## Plasma density in a SiC p-i-n diode: both emitters count

Let $x$ run from the anode edge ($x=0$) to the cathode edge ($x=W$) of the drift region, with current density $J>0$ along $x$. The premises are steady state and high-level injection, $n=p$. In the flat-plasma model, one density $n$ sets the volume recombination rate $n/\tau$, the conductivity and the leakage into both emitters:

- electrons into the p⁺ anode: $J_n(0)=q h_p n^2$
- holes into the n⁺ cathode: $J_p(W)=q h_n n^2$

Here $h_p$, $h_n$, $\tau$ and the mobilities are constants.

The model of a 10 kV SiC diode with an epitaxial anode has $\tau$ = 10 µs and $J$ = 100 A/cm². Its assumed parameters are:

| Parameter | Assumed value |
|---|---|
| $W$ | 100 µm |
| $h_p$ (epitaxial anode) | 3 × 10⁻¹⁴ cm⁴/s |
| $h_n$ (cathode) | 10⁻¹⁴ cm⁴/s |
| $\mu_n$ | 360 cm²/(V s) |
| $\mu_p$ | 120 cm²/(V s) |

### Wrong attempt

**This derivation is wrong.** Holes enter at the anode and are lost in the volume or to the cathode:

$$J_p(0)-J_p(W)=\frac{qWn}{\tau}.$$

The anode supplies the holes, so set $J_p(0)=J$. Then

$$J=\frac{qWn}{\tau}+q h_n n^2,$$

$$n_{\text{wrong}}=\frac{\sqrt{(W/\tau)^2+4h_nJ/q}-W/\tau}{2h_n}.$$

**Wrong answer:** $n_{\text{wrong}}$ = 2.05 × 10¹⁷ cm⁻³.

### The symptom

Setting $J_p(0)=J$ leaves no electron current at the anode edge, since $J=J_n+J_p$. Yet the anode leakage law at this density demands

$$J_n(0)=q h_p n_{\text{wrong}}^2,$$

which is 202 A/cm². This is not zero, and it even exceeds the total current density.

### The faulty line

The fault is $J_p(0)=J$. It counts recombination in the cathode but drops recombination in the anode. The correct line is

$$J_p(0)=J-q h_p n^2.$$

### Mended derivation

Hole continuity, $dJ_p/dx=-qn/\tau$, integrated across the drift region gives

$$\left(J-q h_p n^2\right)-q h_n n^2=\frac{qWn}{\tau}.$$

With $h=h_p+h_n$,

$$J=\frac{qWn}{\tau}+q h n^2.$$

The two roots of this quadratic in $n$ have a negative product, so one is positive:

$$\boxed{n=\frac{\sqrt{(W/\tau)^2+4hJ/q}-W/\tau}{2h}}$$

The ohmic voltage across the plasma is

$$V_M=\frac{JW}{q(\mu_n+\mu_p)n}.$$

For $J\gg J_0=qW^2/(4h\tau^2)$, the emitter term dominates and

$$n\to\sqrt{\frac{J}{qh}},\qquad V_M\to\frac{W}{\mu_n+\mu_p}\sqrt{\frac{hJ}{q}}.$$

Both grow as $\sqrt J$. In the model diode $J_0$ = 1.00 A/cm², so $J/J_0$ = 99.9.

### Size of the error

| Quantity | One emitter (wrong) | Both emitters |
|---|---|---|
| $n$ (cm⁻³) | 2.05 × 10¹⁷ | 1.13 × 10¹⁷ |
| $V_M$ (V) | 0.0635 | 0.115 |

The slip overstates the density by 81.2 % and understates $V_M$ by 44.8 %. As $J$ grows, the density ratio tends to

$$\frac{n_{\text{wrong}}}{n}\to\sqrt{\frac{h_p+h_n}{h_n}},$$

which is 2 for the assumed coefficients. Raising the current therefore does not remove the error.

The one-emitter density is compared with the two-emitter density through the ratio $n_{\text{wrong}}/n$, plotted against $J$ for $W$ = 100 µm, $\tau$ = 10 µs, $h_p$ = 3 × 10⁻¹⁴ cm⁴/s and $h_n$ = 10⁻¹⁴ cm⁴/s. Well below $J_0$ the ratio is close to 1, because volume recombination dominates and the emitters hardly matter. Above $J_0$ it climbs towards the limit set by the emitter coefficients.

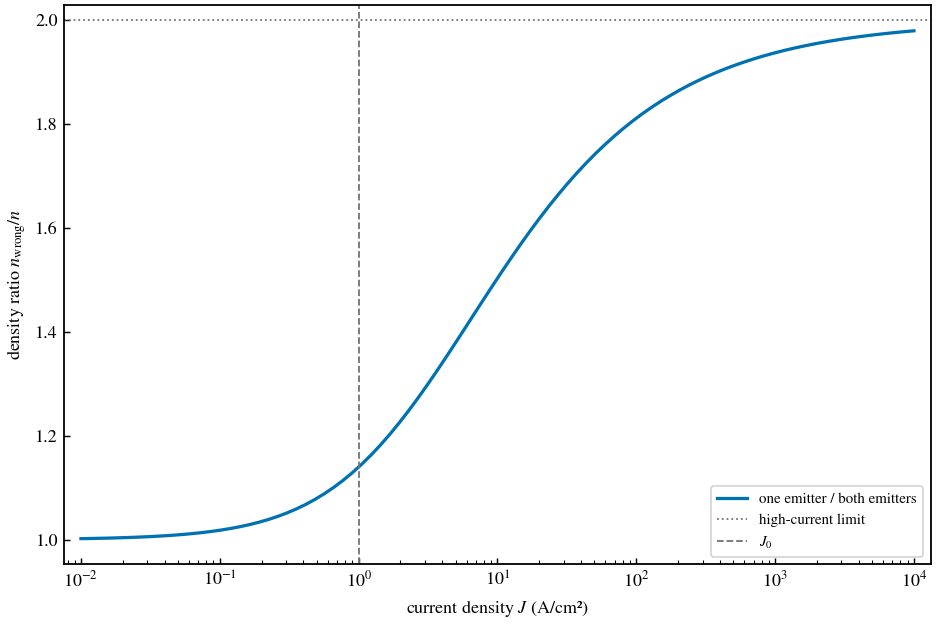

